# Appendix A. The direction of the Dirichlet and Thomson bounds on capacitance

## A.1 Premises and notation

SI units are used. A conductor occupies a bounded region $K$ with a piecewise smooth surface $\partial K$, and $\mathbf n$ is the unit normal pointing out of the conductor. The connected exterior $\Omega$ holds a linear, isotropic dielectric without space charge. Its permittivity $\varepsilon(\mathbf r)$ lies between two positive constants and is uniform beyond some distance. The conductor is held at a potential $V\neq0$ relative to infinity. The true potential $\phi_0$ and flux density $\mathbf D_0=-\varepsilon\nabla\phi_0$ obey

$$\nabla\cdot\mathbf D_0=0\ \text{ in }\Omega,\qquad \phi_0=V\ \text{ on }\partial K,\qquad \phi_0\to0\ \text{ as }r\to\infty .$$

The charge $Q_0$ is the flux of $\mathbf D_0$ through $\partial K$, and the capacitance is $C=Q_0/V$.

A trial potential $\phi$ is *admissible* if it is continuous and piecewise smooth, equals $V$ on $\partial K$, and decays at least as $1/r$, with a gradient decaying at least as $1/r^2$. It need not solve the field equation.

A trial flux density $\mathbf D$ is *admissible* if it is divergence-free in $\Omega$, has a continuous normal component across any surface where it jumps, decays at least as $1/r^2$, and carries a flux $Q=\oint_{\partial K}\mathbf D\cdot\mathbf n\,dS\neq0$. The field $\mathbf D/\varepsilon$ need not be a gradient.

The two functionals

$$A[\phi]=\int_\Omega\varepsilon|\nabla\phi|^2\,d^3r,\qquad B[\mathbf D]=\int_\Omega\frac{|\mathbf D|^2}{\varepsilon}\,d^3r \tag{A1}$$

are required to be finite. Each is twice the energy of its trial field. They define the Dirichlet and Thomson estimates

$$C_{\mathrm D}[\phi]=\frac{A[\phi]}{V^2},\qquad C_{\mathrm T}[\mathbf D]=\frac{Q^2}{B[\mathbf D]}, \tag{A2}$$

which do not change when a trial field is multiplied by a constant together with its $V$ or $Q$.

The example is an isolated copper cube of edge $a$ = 5 µm, a model of an island of wiring metal. It lies in an unbounded uniform dielectric with an assumed relative permittivity of 4. The copper is treated as an ideal conductor, so no property of the metal enters, and the values in femtofarads belong to this model. With the origin at the centre of the cube, the inscribed and circumscribed spheres have radii

$$R_{\mathrm{in}}=\frac a2,\qquad R_{\mathrm{out}}=\frac{\sqrt3\,a}{2}.$$

Capacitances are expressed in the unit $C_*=4\pi\varepsilon a$, which is 2.23 fF.

## A.2 A wrong attempt

**This attempt is wrong, and so is its answer.** One of its four steps is faulty. The aim is a guaranteed floor and a guaranteed ceiling for the capacitance of the cube.

**Step 1.** The true field minimises $A$ among admissible potentials, and it minimises $B$ among admissible flux densities of given flux. A trial field of either kind therefore has at least the true energy.

**Step 2.** The energy is $Q^2/2C$, so a trial potential with too much energy yields too small a capacitance. The energy is also $CV^2/2$, so a trial flux density with too much energy yields too large a capacitance. Hence

$$C_{\mathrm D}[\phi]\le C\le C_{\mathrm T}[\mathbf D]\qquad\text{(wrong)}. \tag{W1}$$

**Step 3.** Take the potential of the circumscribed sphere: $\phi_1=V$ between the cube and that sphere, and $\phi_1=VR_{\mathrm{out}}/r$ beyond it. This function is admissible, and

$$C_{\mathrm D}[\phi_1]=\varepsilon\int_{R_{\mathrm{out}}}^\infty\frac{R_{\mathrm{out}}^2}{r^4}\,4\pi r^2\,dr=4\pi\varepsilon R_{\mathrm{out}}=\frac{\sqrt3}{2}\,C_* . \tag{A3}$$

**Step 4.** Take the flux density of the charged inscribed sphere, $\mathbf D_1=Q\hat{\mathbf r}/4\pi r^2$, restricted to the exterior of the cube. It is divergence-free there and carries the flux $Q$. Let $\rho$ be the distance from the centre to the surface of the cube along a ray, and $d\omega$ the element of solid angle. The radial integration gives

$$B[\mathbf D_1]=\frac{Q^2}{16\pi^2\varepsilon}\oint\frac{d\omega}{\rho}. \tag{A4}$$

A point of one face is $(a/2)(u,v,1)$ with $|u|,|v|\le1$. There $\rho=(a/2)(1+u^2+v^2)^{1/2}$ and $d\omega=(1+u^2+v^2)^{-3/2}\,du\,dv$. The six faces contribute $\oint d\omega/\rho=12\Lambda/a$, where

$$\Lambda=\int_{-1}^1\!\int_{-1}^1\frac{du\,dv}{(1+u^2+v^2)^2}=4\int_0^1\frac{dw}{2+w^2}=2\sqrt2\,\arctan\frac1{\sqrt2}.$$

The middle form follows from polar coordinates in each of the eight equal triangles of the square, with $w$ the tangent of the polar angle. Thus

$$C_{\mathrm T}[\mathbf D_1]=\frac{\pi}{3\Lambda}\,C_* . \tag{A5}$$

**Wrong answer.** Inserting (A3) and (A5) into (W1), the attempt concludes that the capacitance is

- at least 0.866 $C_*$, or 1.93 fF (wrong);
- at most 0.602 $C_*$, or 1.34 fF (wrong).

## A.3 The symptom

The floor lies above the ceiling, by a factor of 1.44. No number satisfies both statements. The factor equals $3\sqrt3\,\Lambda/2\pi$ and contains neither $a$ nor $\varepsilon$, so the contradiction cannot come from the size of the cube or the choice of dielectric.

To separate a mistake in the integrals from a mistake in the principle, apply (W1) to a sphere of radius $R$ in a uniform dielectric. Its true potential is $VR/r$, and its capacitance is $4\pi\varepsilon R$. The potentials $\phi=V(R/r)^m$ are admissible for $m\ge1$ and give

$$\frac{C_{\mathrm D}}{4\pi\varepsilon R}=\frac{m^2}{2m-1}=1+\frac{(m-1)^2}{2m-1}. \tag{A6}$$

For $m=2$ the supposed floor is $4/3$ of the known capacitance. It grows without limit as $m\to\infty$, so (W1) would make the capacitance of the sphere infinite.

The other side fails in the same test. With $\theta$ the polar angle and $b$ a real constant, the radial field $\mathbf D=Q(1+b\cos\theta)\,\hat{\mathbf r}/4\pi r^2$ is divergence-free and carries the flux $Q$. The angular averages of $\cos\theta$ and $\cos^2\theta$ are $0$ and $1/3$, so

$$\frac{C_{\mathrm T}}{4\pi\varepsilon R}=\frac{1}{1+b^2/3}. \tag{A7}$$

The supposed ceiling tends to zero as $b\to\infty$, so (W1) would also make the capacitance vanish. In both families, moving the trial field away from the true one makes the claim of (W1) stronger. The fault therefore lies in the direction of the inequalities.

On which side of the true capacitance does each estimate fall? The plot shows (A6) against $m-1$ and (A7) against $b$, for a sphere of fixed $R$ and $\varepsilon$. Both estimates equal $4\pi\varepsilon R$ at the true field, $m=1$ and $b=0$; away from it $C_{\mathrm D}$ lies above that value and $C_{\mathrm T}$ below, the reverse of what (W1) claims.

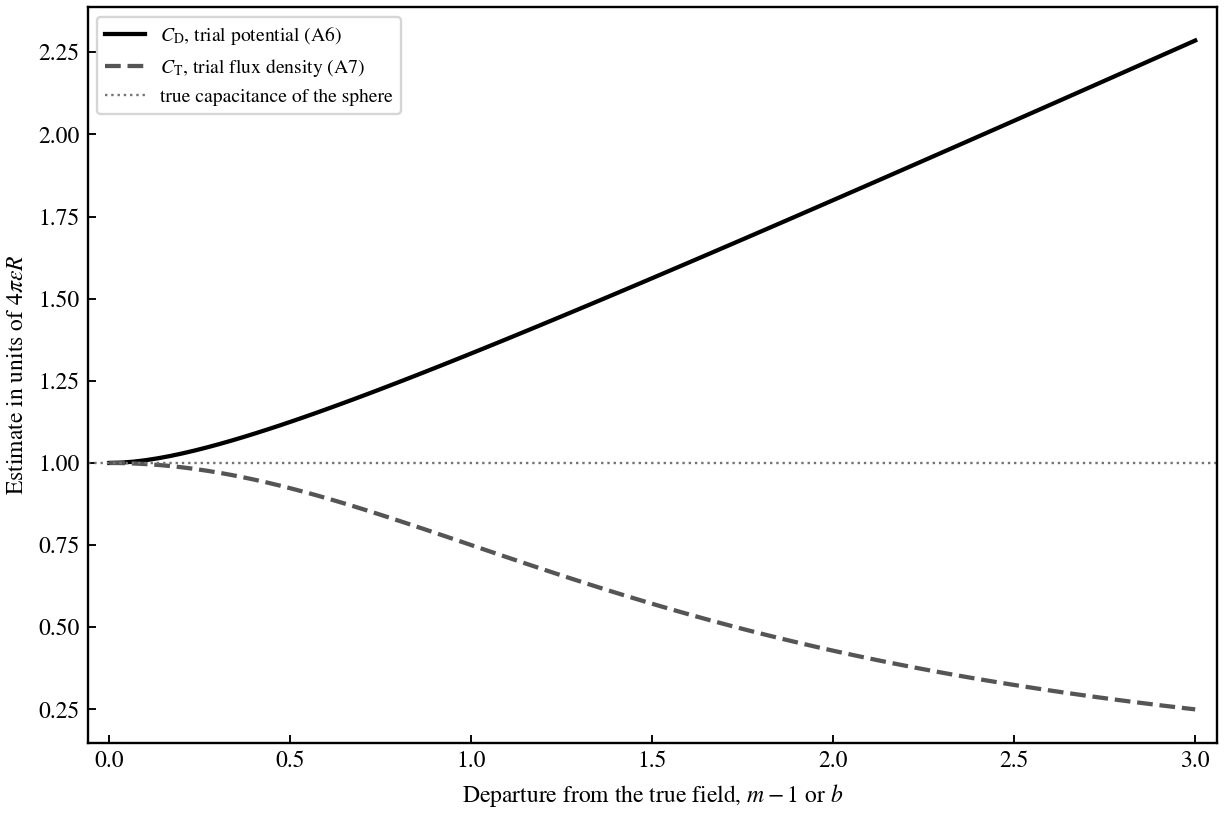

## A.4 The faulty line

The faulty line is (W1), in Step 2. Step 1 is proved in Section A.5, and the integrals of Steps 3 and 4 stand.

The expressions $CV^2/2$ and $Q^2/2C$ both give the energy of the true field. To turn an inequality between energies into one between capacitances, however, the expression must be the one whose other variable is held fixed in the comparison. Step 2 uses each expression with the wrong class of trial fields.

A trial potential fixes $V$ and need not define a charge. The flux of $-\varepsilon\nabla\phi_1$ is zero through the faces of the cube, but it is $4\pi\varepsilon R_{\mathrm{out}}V$ through a sphere of radius greater than $R_{\mathrm{out}}$. The energy of a trial potential must be compared with $CV^2/2$. Here $C$ stands in the numerator, and excess energy means an overestimate.

A trial flux density fixes $Q$ and need not define a voltage. The integral of $\mathbf D_1/\varepsilon$ along a ray from the cube to infinity is $Q/4\pi\varepsilon\rho$, which is $\sqrt3$ times as large from the centre of a face as from a corner. The energy of a trial flux density must be compared with $Q^2/2C$. Here $C$ stands in the denominator, and excess energy means an underestimate.

## A.5 The mended derivation

**A pairing identity.** For any admissible $\phi$ and $\mathbf D$, the condition $\nabla\cdot\mathbf D=0$ gives $\mathbf D\cdot\nabla\phi=\nabla\cdot(\phi\mathbf D)$. Apply the divergence theorem to the part of $\Omega$ inside a large sphere. The contribution of that sphere vanishes at least as $1/r$. On $\partial K$ the outward normal of $\Omega$ is $-\mathbf n$ and $\phi=V$. Therefore

$$-\int_\Omega\mathbf D\cdot\nabla\phi\,d^3r=VQ. \tag{A8}$$

The same argument holds when the boundary value or the flux is zero. For the true fields, (A8) gives

$$A[\phi_0]=B[\mathbf D_0]=VQ_0=CV^2=\frac{Q_0^2}{C}.$$

**Dirichlet's principle.** Write $\phi=\phi_0+\eta$, so that $\eta=0$ on $\partial K$. The cross term in $A[\phi]$ is

$$2\int_\Omega\varepsilon\nabla\phi_0\cdot\nabla\eta\,d^3r=-2\int_\Omega\mathbf D_0\cdot\nabla\eta\,d^3r,$$

which vanishes by (A8) with zero boundary value. What remains is

$$A[\phi]=CV^2+\int_\Omega\varepsilon|\nabla\eta|^2\,d^3r\ \ge\ CV^2. \tag{A9}$$

**Thomson's principle.** Choose the voltage of the true solution so that $Q_0=Q$, and write $\mathbf D=\mathbf D_0+\mathbf d$. The difference $\mathbf d$ is divergence-free and carries no net flux. The cross term in $B[\mathbf D]$ is

$$2\int_\Omega\frac{\mathbf D_0\cdot\mathbf d}{\varepsilon}\,d^3r=-2\int_\Omega\mathbf d\cdot\nabla\phi_0\,d^3r,$$

which vanishes by (A8) with zero flux. What remains is

$$B[\mathbf D]=\frac{Q^2}{C}+\int_\Omega\frac{|\mathbf d|^2}{\varepsilon}\,d^3r\ \ge\ \frac{Q^2}{C}. \tag{A10}$$

**The complementary bounds.** Dividing (A9) by $V^2$ bounds $C$ from above. Dividing (A10) by $Q^2$ bounds $1/C$ from above, and taking reciprocals reverses that inequality. Under the premises of Section A.1,

$$\boxed{\ \frac{Q^2}{\int_\Omega|\mathbf D|^2/\varepsilon\;d^3r}\ \le\ C\ \le\ \frac1{V^2}\int_\Omega\varepsilon|\nabla\phi|^2\,d^3r\ } \tag{A11}$$

Thomson's principle supplies the lower bound and Dirichlet's the upper. By (A9) and (A10), equality on either side requires the corresponding trial field to be the true one. The sphere results (A6) and (A7) obey (A11), with equality at $m=1$ and $b=0$.

**The gap.** Expanding a square and using (A8) gives

$$\int_\Omega\frac{|\mathbf D+\varepsilon\nabla\phi|^2}{\varepsilon}\,d^3r=\frac{Q^2}{C_{\mathrm T}}-2VQ+C_{\mathrm D}V^2 .$$

Scale the trial flux density so that $Q=C_{\mathrm T}V$. Then

$$C_{\mathrm D}-C_{\mathrm T}=\frac1{V^2}\int_\Omega\frac{|\mathbf D+\varepsilon\nabla\phi|^2}{\varepsilon}\,d^3r\ \ge\ 0. \tag{A12}$$

The width of the bracket measures how far the two trial fields, so scaled, are from satisfying $\mathbf D=-\varepsilon\nabla\phi$. This explains the symptom: (W1) produces an empty interval for every pair that, after scaling to $Q=C_{\mathrm T}V$, violates this relation on a region of nonzero volume.

## A.6 Conductance and monotonicity

A steady current in an ohmic medium obeys $\mathbf j=-\sigma\nabla\phi$ and $\nabla\cdot\mathbf j=0$. Let the scalar conductivity $\sigma(\mathbf r)$ satisfy the conditions placed on $\varepsilon$. The replacements $\varepsilon\to\sigma$, $\mathbf D\to\mathbf j$ and $Q\to I$, with $I$ the total current, turn $C$ into the conductance $G=I/V$.

The medium may also be bounded, with ideal electrodes at the potentials $V$ and $0$ and insulating walls elsewhere. The trial current must then have no normal component on the walls, while the trial potential is unconstrained there. The added boundary terms in (A8) vanish, because $\phi=0$ on the second electrode and $\mathbf j\cdot\mathbf n=0$ on the walls. In both geometries

$$\frac{I^2}{\int|\mathbf j|^2/\sigma\;d^3r}\ \le\ G\ \le\ \frac1{V^2}\int\sigma|\nabla\phi|^2\,d^3r . \tag{A13}$$

Now compare two media of the same geometry with $\sigma\le\tilde\sigma$ at every point. The true potential $\tilde\phi_0$ of the second is admissible for the first, so

$$G\le\frac1{V^2}\int\sigma|\nabla\tilde\phi_0|^2\,d^3r\le\frac1{V^2}\int\tilde\sigma|\nabla\tilde\phi_0|^2\,d^3r=\tilde G. \tag{A14}$$

This is Rayleigh's monotonicity law: raising the conductivity anywhere cannot lower the conductance, and lowering it cannot raise the conductance. The same chain applies to permittivity and capacitance.

Capacitance is also monotonic in the conductor. If $K$ lies inside $\tilde K$ in the same dielectric, extend the true potential of $\tilde K$ by the constant $V$ into the space between the two surfaces. The extension is admissible for $K$ and adds nothing to $A$. Hence $C(K)\le C(\tilde K)$.

## A.7 Correct bounds for the cube

**The two spheres.** Monotonicity in the conductor gives

$$4\pi\varepsilon R_{\mathrm{in}}\le C\le4\pi\varepsilon R_{\mathrm{out}},\qquad\text{that is,}\qquad\frac12\le\frac{C}{C_*}\le\frac{\sqrt3}{2}. \tag{A15}$$

The upper end is (A3), now on its proper side. The lower end also follows from (A4), since $\rho\ge R_{\mathrm{in}}$. Keeping the actual $\rho$ gives the higher floor (A5). The two numbers of the wrong attempt are thus valid bounds once their roles are exchanged. To find by how much each misses $C$ at the least, a tighter bound is needed on each side.

**A lower ceiling.** Let $t$ be the distance from a point of $\Omega$ to the cube, so that $|\nabla t|=1$. A surface of constant $t$ consists of six squares, twelve quarter cylinders and eight octants of a sphere. Its area is

$$S(t)=6a^2+6\pi at+4\pi t^2 .$$

For a trial potential $\phi=f(t)$, the functional is $A=\varepsilon\int_0^\infty Sf'^2\,dt$. Choose

$$f(t)=\frac VL\int_t^\infty\frac{dt'}{S(t')},\qquad L=\int_0^\infty\frac{dt}{S(t)} .$$

This function equals $V$ on the cube and decays as $1/t$, so it is admissible, and it gives $A=\varepsilon V^2/L$. Partial fractions evaluate $L$, and the resulting ceiling $C_+=\varepsilon/L$ is

$$\frac{C_+}{C_*}=\frac{\Delta}{4\pi\ln\dfrac{6\pi+\Delta}{6\pi-\Delta}},\qquad\Delta=\sqrt{36\pi^2-96\pi}. \tag{A16}$$

**A higher floor.** Spread the charge $Q$ uniformly over the six faces, and take its Coulomb field in a dielectric that fills all space. Restricted to $\Omega$, this field is admissible. Extending the integral $B$ over the interior of the cube cannot decrease it, and the integral over all space is twice the Coulomb energy of the charge. Therefore

$$B\le\frac{1}{4\pi\varepsilon}\left(\frac{Q}{6a^2}\right)^2\oint\!\oint\frac{dS\,dS'}{|\mathbf r-\mathbf r'|}=\frac{Q^2}{C_*}\,\frac{P_{\mathrm s}+4P_{\mathrm a}+P_{\mathrm o}}{6}.$$

Here $P_{\mathrm s}$, $P_{\mathrm a}$ and $P_{\mathrm o}$ are the integrals of the inverse distance over a face of the unit cube paired with itself, with an adjacent face and with the opposite face.

To evaluate them, cut each pair of faces into parallel unit segments. Two such segments, side by side at a distance $s$, contribute

$$g(s)=2\int_0^1\frac{(1-w)\,dw}{\sqrt{s^2+w^2}}=2\left[\operatorname{arsinh}\frac1s-\sqrt{1+s^2}+s\right].$$

For the same or the opposite face, the lateral offset $u$ of two segments has the weight $2(1-u)$, so

$$P_{\mathrm s}=2\int_0^1(1-u)\,g(u)\,du,\qquad P_{\mathrm o}=2\int_0^1(1-u)\,g\!\left(\sqrt{1+u^2}\right)du .$$

For adjacent faces, segments at distances $u$ and $v$ from the common edge are separated by $s=\sqrt{u^2+v^2}$. The arc of radius $s$ inside the unit square has length $\pi s/2$, reduced by $2s\arccos(1/s)$ when $s>1$. Hence

$$P_{\mathrm a}=\frac\pi2\int_0^{\sqrt2}s\,g(s)\,ds-2\int_1^{\sqrt2}s\,g(s)\arccos\frac1s\,ds .$$

Quadrature gives $P_{\mathrm s}$ = 2.973, $P_{\mathrm a}$ = 1.349 and $P_{\mathrm o}$ = 0.8788. By (A11), $C$ is at least

$$C_-=\frac{6\,C_*}{P_{\mathrm s}+4P_{\mathrm a}+P_{\mathrm o}}. \tag{A17}$$

The five bounds, in ascending order, are:

| Construction | Side | In units of $C_*$ | In fF |
|---|---|---|---|
| Inscribed sphere, (A15) | lower | 0.500 | 1.11 |
| Radial flux outside the cube, (A5) | lower | 0.602 | 1.34 |
| Uniform surface charge, (A17) | lower | 0.649 | 1.44 |
| Parallel surfaces, (A16) | upper | 0.711 | 1.58 |
| Circumscribed sphere, (A3) | upper | 0.866 | 1.93 |

By (A13), the third column also bounds $G/4\pi\sigma a$ for an ideal cubic electrode in an unbounded medium of uniform conductivity.

## A.8 The size of the error

The empty interval of Section A.3 shows that at least one claim of the wrong attempt is false. The bracket $C_-\le C\le C_+$ shows that both are: the claimed floor exceeds $C_+$, and the claimed ceiling lies below $C_-$.

The claimed floor $C_{\mathrm D}[\phi_1]$ exceeds the true capacitance by a fraction that obeys

$$\frac{C_{\mathrm D}[\phi_1]}{C_+}-1\ \le\ \frac{C_{\mathrm D}[\phi_1]-C}{C}\ \le\ \frac{C_{\mathrm D}[\phi_1]}{C_-}-1 .$$

The value offered as a guaranteed minimum is therefore too high by between 21.9 % and 33.5 % of $C$. For the model cube, this is between 0.346 fF and 0.483 fF.

The claimed ceiling $C_{\mathrm T}[\mathbf D_1]$ falls short by a fraction that obeys

$$1-\frac{C_{\mathrm T}[\mathbf D_1]}{C_-}\ \le\ \frac{C-C_{\mathrm T}[\mathbf D_1]}{C}\ \le\ 1-\frac{C_{\mathrm T}[\mathbf D_1]}{C_+} .$$

The value offered as a guaranteed maximum is too low by between 7.3 % and 15.3 % of $C$, or between 0.105 fF and 0.243 fF. If the ends of (A15) are exchanged instead, so that the inscribed sphere serves as the ceiling, the shortfall is between 22.9 % and 29.6 %.

Every bound is proportional to $\varepsilon a$, so these percentages hold for an ideally conducting cube of any edge in any uniform dielectric. With the inequalities in their proper direction, the two spheres place the capacitance of the model copper cube between 1.11 fF and 1.93 fF, and the refined trial fields place it between 1.44 fF and 1.58 fF.